Dear Ines,

How does the matrix of the $C_2$ operation of H$_2$O respond when one condition behind it is changed? Your model of the oxidant gas for gate-oxide growth gives the molecule in chamber coordinates, which are tilted against its symmetry axis. I take the half turn in this tilted frame as the reference and predict what happens under six changes:

\begin{enumerate}
\item[A.] The polar tilt grows from 35 to 50 degrees.
\item[B.] The turn falls short of $\pi$ by 6 degrees.
\item[C.] The turn overshoots $\pi$ by the same amount.
\item[D.] The shortfall in B is doubled to 12 degrees.
\item[E.] The shortfall stays as in B, and the tilt grows as in A.
\item[F.] The half turn is replaced by the mirror operation that also exchanges the hydrogens.
\end{enumerate}

Three readings are followed: the trace of the matrix $R$, its antisymmetric part, and the axis read from the third column of $R+I$. Each prediction comes first from reasoning and then from calculation.

\section*{Model and conventions}

The chamber axes $x,y,z$ are orthonormal and right-handed. Vectors are columns, and $R$ acts on the molecule while the axes stay put. A positive angle $\omega$ about a unit vector $\mathbf n$ follows the right-hand rule.

The molecule is a rigid model with oxygen at the origin. Both O--H distances have the assumed value $d=$ 1.0 \AA, and the H--O--H angle has the assumed value $2\beta=$ 105 degrees. The unit vector $\mathbf n$ bisects this angle and points to the hydrogen side. Its polar angle is $\theta=$ 35 degrees and its azimuth is $\varphi=$ 20 degrees. With
\begin{equation}
\mathbf n=\begin{pmatrix}\sin\theta\cos\varphi\\ \sin\theta\sin\varphi\\ \cos\theta\end{pmatrix},\quad
\mathbf u=\begin{pmatrix}\cos\theta\cos\varphi\\ \cos\theta\sin\varphi\\ -\sin\theta\end{pmatrix},\quad
\mathbf v=\begin{pmatrix}-\sin\varphi\\ \cos\varphi\\ 0\end{pmatrix},
\label{frame}
\end{equation}
the triple $(\mathbf u,\mathbf v,\mathbf n)$ is right-handed and orthonormal. I let the molecule lie in the plane of $\mathbf n$ and $\mathbf u$, so that the hydrogens sit at
\begin{equation}
\mathbf h_\pm=d\,(\cos\beta\,\mathbf n\pm\sin\beta\,\mathbf u).
\label{hydrogens}
\end{equation}
In the chamber frame their coordinates, in \AA, are

\begin{center}
\begin{tabular}{lrrr}
 & $x$ & $y$ & $z$\\
$\mathbf h_+$ & 0.939 & 0.342 & 0.044\\
$\mathbf h_-$ & -0.283 & -0.103 & 0.954
\end{tabular}
\end{center}

The sum $\mathbf h_++\mathbf h_-=2d\cos\beta\,\mathbf n$ returns the bisector from these coordinates.

\section*{The theorem behind the predictions}

Let $R$ be a real $3\times3$ matrix with $R^{T}R=I$ and $\det R=1$. Since $\det R^{T}=1$ as well,
\begin{equation}
\det(R-I)=\det\!\left[R^{T}(R-I)\right]=\det(I-R^{T})=\det(I-R)=-\det(R-I).
\label{fixed}
\end{equation}
The last sign is $(-1)^3$. Hence $\det(R-I)=0$, and there is a real unit vector $\mathbf n$ with $R\mathbf n=\mathbf n$. This is Euler's rotation theorem: $R$ fixes an axis.

Multiplying $R\mathbf n=\mathbf n$ by $R^{T}$ gives $R^{T}\mathbf n=\mathbf n$. For $\mathbf p\perp\mathbf n$ it follows that $\mathbf n\cdot R\mathbf p=(R^{T}\mathbf n)\cdot\mathbf p=0$, so $R$ maps the plane perpendicular to $\mathbf n$ into itself. There it preserves lengths and has determinant $1$, which makes it a plane rotation by some angle $\omega$:
\begin{equation}
R\mathbf p=\cos\omega\,\mathbf p+\sin\omega\,\mathbf n\times\mathbf p .
\label{plane}
\end{equation}
The eigenvalues of $R$ are therefore $1$, $e^{i\omega}$ and $e^{-i\omega}$. Splitting a general vector into its part along $\mathbf n$ and its part in the plane, and using \eqref{plane}, gives the components
\begin{equation}
R_{kj}=\cos\omega\,\delta_{kj}+(1-\cos\omega)\,n_kn_j+\sin\omega\sum_i\varepsilon_{ijk}n_i .
\label{rodrigues}
\end{equation}
The diagonal sum and the antisymmetric part follow at once:
\begin{equation}
\operatorname{tr}R=1+2\cos\omega,\qquad
R_{kj}-R_{jk}=2\sin\omega\sum_i\varepsilon_{ijk}n_i .
\label{trace}
\end{equation}
I collect the second relation in one vector,
\begin{equation}
\mathbf w=\frac12\begin{pmatrix}R_{32}-R_{23}\\ R_{13}-R_{31}\\ R_{21}-R_{12}\end{pmatrix}=\sin\omega\,\mathbf n .
\label{wvector}
\end{equation}

At $\omega=\pi$ the vector $\mathbf w$ vanishes and gives no axis. Equation \eqref{rodrigues} then reads
\begin{equation}
R+I=2\,\mathbf n\mathbf n^{T}.
\label{halfturn}
\end{equation}
Column $j$ of $R+I$ is $2n_j\mathbf n$, and any column with $n_j\neq0$ gives the axis up to its sign. The sign is free because $\mathbf n$ and $-\mathbf n$ give the same half turn; the choice of the hydrogen side fixes it here.

The matrix $2\mathbf n\mathbf n^{T}-I$ leaves $\mathbf n$ in place and reverses $\mathbf u$. By \eqref{hydrogens} it exchanges $\mathbf h_+$ and $\mathbf h_-$, so it is the $C_2$ operation. In your frame it is
\begin{equation}
R_0=\begin{pmatrix}
-0.4190 & 0.2115 & 0.8830\\
0.2115 & -0.9230 & 0.3214\\
0.8830 & 0.3214 & 0.3420
\end{pmatrix},\qquad \operatorname{tr}R_0=-1 .
\label{reference}
\end{equation}

\section*{A. A larger tilt}

\emph{Reasoning.} A new frame has coordinates $\mathbf r'=Q\mathbf r$ with $Q$ a rotation, and the operation becomes $QRQ^{T}$. Its trace is $\operatorname{tr}(RQ^{T}Q)=\operatorname{tr}R$. The trace therefore does not respond. The matrix also stays symmetric, so $\mathbf w$ remains zero. Single entries do respond: as the axis leans away from $z$, the half turn carries the $z$ direction further from itself, and $R_{33}$ must fall.

\emph{Calculation.} Equation \eqref{halfturn} gives $R_{33}=2\cos^2\theta-1=\cos2\theta$. Between tilts $\theta_1$ and $\theta_2$ the change is
\begin{equation}
\Delta R_{33}=-2\sin(\theta_1+\theta_2)\sin(\theta_2-\theta_1),
\label{tiltchange}
\end{equation}
which is negative for $0<\theta_1<\theta_2<\pi/2$. From 35 to 50 degrees it amounts to −0.516, while the trace stays at $-1$.

\section*{B. A turn that falls short}

\emph{Reasoning.} Write $\omega=\pi-\delta$, with $\delta>0$ for a shortfall. The cosine has its minimum at $\pi$, so the trace must rise, and its response starts at second order in $\delta$. The sine crosses zero there with nonzero slope, so $\mathbf w$ responds at first order. It points along $+\mathbf n$, because $\sin(\pi-\delta)>0$ for $0<\delta<\pi$.

The axis read from a column of $R+I$ also moves at first order. For a vector $\mathbf p$ in the plane perpendicular to $\mathbf n$, the half turn gives $\mathbf p+R\mathbf p=0$. After a short turn this cancellation is incomplete, and the remainder leans towards $\mathbf n\times\mathbf p$. For the third column, $\mathbf p$ is the part of $\mathbf e_z$ perpendicular to $\mathbf n$, and $\mathbf n\times\mathbf p=\mathbf n\times\mathbf e_z=-\sin\theta\,\mathbf v$. This points to smaller azimuth. The axis will be read at too small an azimuth.

\emph{Calculation.} With $\cos\omega=-\cos\delta$ and $\sin\omega=\sin\delta$, equations \eqref{trace} and \eqref{wvector} become
\begin{equation}
\operatorname{tr}R+1=4\sin^2\frac{\delta}{2},\qquad \mathbf w=\sin\delta\,\mathbf n .
\label{shortfall}
\end{equation}
For the column, insert $\mathbf e_z=\cos\theta\,\mathbf n-\sin\theta\,\mathbf u$ and use $\mathbf n\times\mathbf u=\mathbf v$:
\begin{equation}
\mathbf c=(R+I)\mathbf e_z=2\cos\theta\,\mathbf n-\sin\theta\left[(1-\cos\delta)\,\mathbf u+\sin\delta\,\mathbf v\right].
\label{column}
\end{equation}
The part perpendicular to $\mathbf n$ has length $2\sin\theta\sin(|\delta|/2)$. The angle $\chi$ between $\mathbf c$ and the true axis therefore obeys
\begin{equation}
\tan\chi=\tan\theta\,\sin\frac{|\delta|}{2}\qquad(0<\theta<\pi/2,\ |\delta|<\pi).
\label{chi}
\end{equation}
For the azimuth, project $\mathbf c$ on $\mathbf v$ and on the horizontal vector $\mathbf s=(\cos\varphi,\sin\varphi,0)^{T}$. Since $\mathbf n\cdot\mathbf s=\sin\theta$ and $\mathbf u\cdot\mathbf s=\cos\theta$, the projections are $-\sin\theta\sin\delta$ and $\sin\theta\cos\theta(1+\cos\delta)$. Their ratio gives the azimuth error
\begin{equation}
\tan\Delta\varphi=-\frac{\tan(\delta/2)}{\cos\theta}.
\label{azimuth}
\end{equation}

The hydrogens supply a check in real space. Each lies at distance $d\sin\beta$ from the axis and ends at angle $|\delta|$ from its partner's place. It misses that place by the chord
\begin{equation}
m=2d\sin\beta\,\sin\frac{|\delta|}{2}=d\sin\beta\,\sqrt{\operatorname{tr}R+1}.
\label{miss}
\end{equation}
The small rise of the trace is thus the square of the miss, measured in units of $d\sin\beta$.

For $\delta=$ 6 degrees the trace rises by 0.0110, whereas the length of $\mathbf w$ grows from zero to 0.105. The column puts the azimuth off by -3.66 degrees and the axis direction off by 2.10 degrees. The hydrogens miss by 0.0830 \AA{} in this model.

\section*{C. A turn that overshoots}

\emph{Reasoning.} A rotation by $\pi+\delta$ about $\mathbf n$ equals one by $-(\pi-\delta)$, because the two angles differ by $2\pi$. The overshoot matrix is therefore the inverse of the shortfall matrix, and for an orthogonal matrix the inverse is the transpose. Transposition keeps the diagonal and reverses the antisymmetric part. The trace rises by the same amount as in B, and $\mathbf w$ turns round to $-\mathbf n$. The trace cannot tell you whether the turn was too short or too long; $\mathbf w$ can, once the direction of $\mathbf n$ is fixed by the hydrogens.

\emph{Calculation.} Replace $\delta$ by $-\delta$ in \eqref{shortfall}, \eqref{chi} and \eqref{azimuth}. The trace and $\chi$ are even in $\delta$, while $\mathbf w$ and $\Delta\varphi$ are odd. The azimuth is now read too large, by 3.66 degrees.

Which reading tells a short turn from an overshoot? The trace rise $\operatorname{tr}R+1$ and the component $\mathbf w\cdot\mathbf n$ are plotted against the shortfall $\delta$, which is negative for an overshoot; neither depends on the tilt, and the vertical lines mark B and C, 6 degrees on either side of the half turn. The trace curve has the same height at both lines, whereas $\mathbf w\cdot\mathbf n$ passes through zero between them and changes sign.

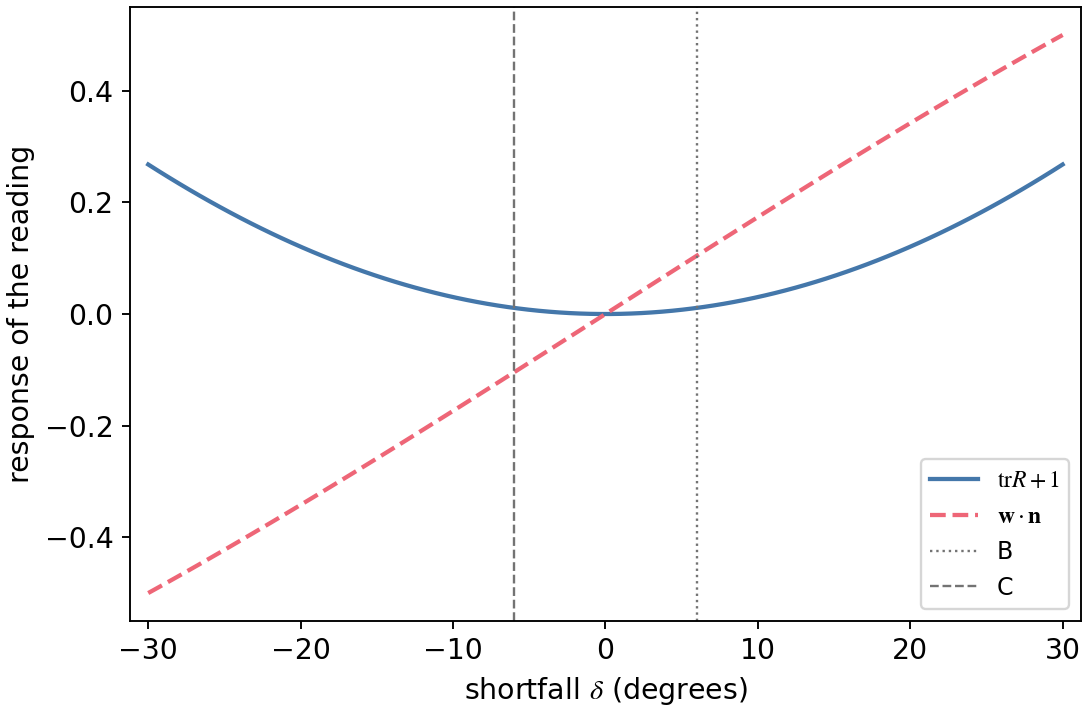

\section*{D. Twice the shortfall}

\emph{Reasoning.} A second-order response suggests a fourfold rise of the trace, and a first-order response suggests a doubling of $\mathbf w$. Both the cosine and the sine bend away from their leading terms, so each factor should come out somewhat lower.

\emph{Calculation.} The factors follow from the double-angle formula:
\begin{equation}
\frac{4\sin^2\delta}{4\sin^2(\delta/2)}=4\cos^2\frac{\delta}{2},\qquad
\frac{\sin2\delta}{\sin\delta}=2\cos\delta .
\label{doubling}
\end{equation}
With $\delta=$ 6 degrees they are 3.99 for the trace rise and 1.99 for $\mathbf w$. The responses of B, C and D at the first tilt are collected here, with the half turn as reference:

\begin{center}
\begin{tabular}{lrrrrr}
$\delta$ (deg) & $\operatorname{tr}R+1$ & $\mathbf w\cdot\mathbf n$ & $m$ (\AA) & $\Delta\varphi$ (deg) & $\chi$ (deg)\\
\hline
0 & 0 & 0 & 0 & 0 & 0\\
6 & 0.0110 & 0.105 & 0.0830 & -3.66 & 2.10\\
$-$6 & 0.0110 & −0.105 & 0.0830 & 3.66 & 2.10\\
12 & 0.0437 & 0.208 & 0.166 & -7.31 & 4.19
\end{tabular}
\end{center}

\section*{E. A larger tilt at fixed shortfall}

\emph{Reasoning.} By the argument in A, the trace keeps its value from B, and so does the length of $\mathbf w$. The column reading has no such protection, since it singles out the $z$ direction. As the axis leans away from $z$, the useful part $2\cos\theta\,\mathbf n$ of the column shrinks and the unwanted part grows. The error must increase.

\emph{Calculation.} In \eqref{chi} the factor $\tan\theta$ grows with tilt, and in \eqref{azimuth} so does $1/\cos\theta$. Going from 35 to 50 degrees raises $\chi$ from 2.10 to 3.57 degrees. The azimuth error goes from -3.66 to -4.66 degrees.

This error can be removed by using the whole matrix. Add \eqref{rodrigues} to its transpose and eliminate $\cos\omega$ with the trace:
\begin{equation}
R+R^{T}-(\operatorname{tr}R-1)\,I=(3-\operatorname{tr}R)\,\mathbf n\mathbf n^{T}.
\label{repair}
\end{equation}
For every rotation other than the identity the factor $3-\operatorname{tr}R=2(1-\cos\omega)$ is positive. A nonzero column of the left side is then parallel to $\mathbf n$, whatever $\delta$ is. The axis obtained this way has zero response to the changes B, C and D. At $\omega=\pi$ equation \eqref{repair} reduces to twice \eqref{halfturn}.

\section*{F. A mirror in place of the half turn}

\emph{Reasoning.} The three atoms lie in the plane of $\mathbf n$ and $\mathbf u$. Their exchange fixes $\mathbf n\to\mathbf n$ and $\mathbf u\to-\mathbf u$, but says nothing about $\mathbf v$. An orthogonal matrix can still send $\mathbf v$ to $-\mathbf v$ or to $\mathbf v$. The first choice is the half turn, with determinant $+1$. The second is a mirror, with determinant $-1$. One diagonal entry in the molecular frame changes from $-1$ to $+1$, so the trace must rise by 2.

\emph{Calculation.} The mirror matrix is
\begin{equation}
M=I-2\,\mathbf u\mathbf u^{T},\qquad \operatorname{tr}M=3-2=1,\qquad \det M=-1 .
\label{mirror}
\end{equation}
It moves the hydrogens exactly as $R_0$ does. If you put its trace into \eqref{trace}, you obtain $\cos\omega=0$, a quarter turn. That conclusion is false: $M^2=I$, whereas the square of a quarter turn is a half turn. The premise $\det R=+1$ is missing, and the trace formula does not apply. So test the determinant first, then take the angle from the trace, its sense from $\mathbf w$, and the axis from \eqref{repair}.

Yours,

Martin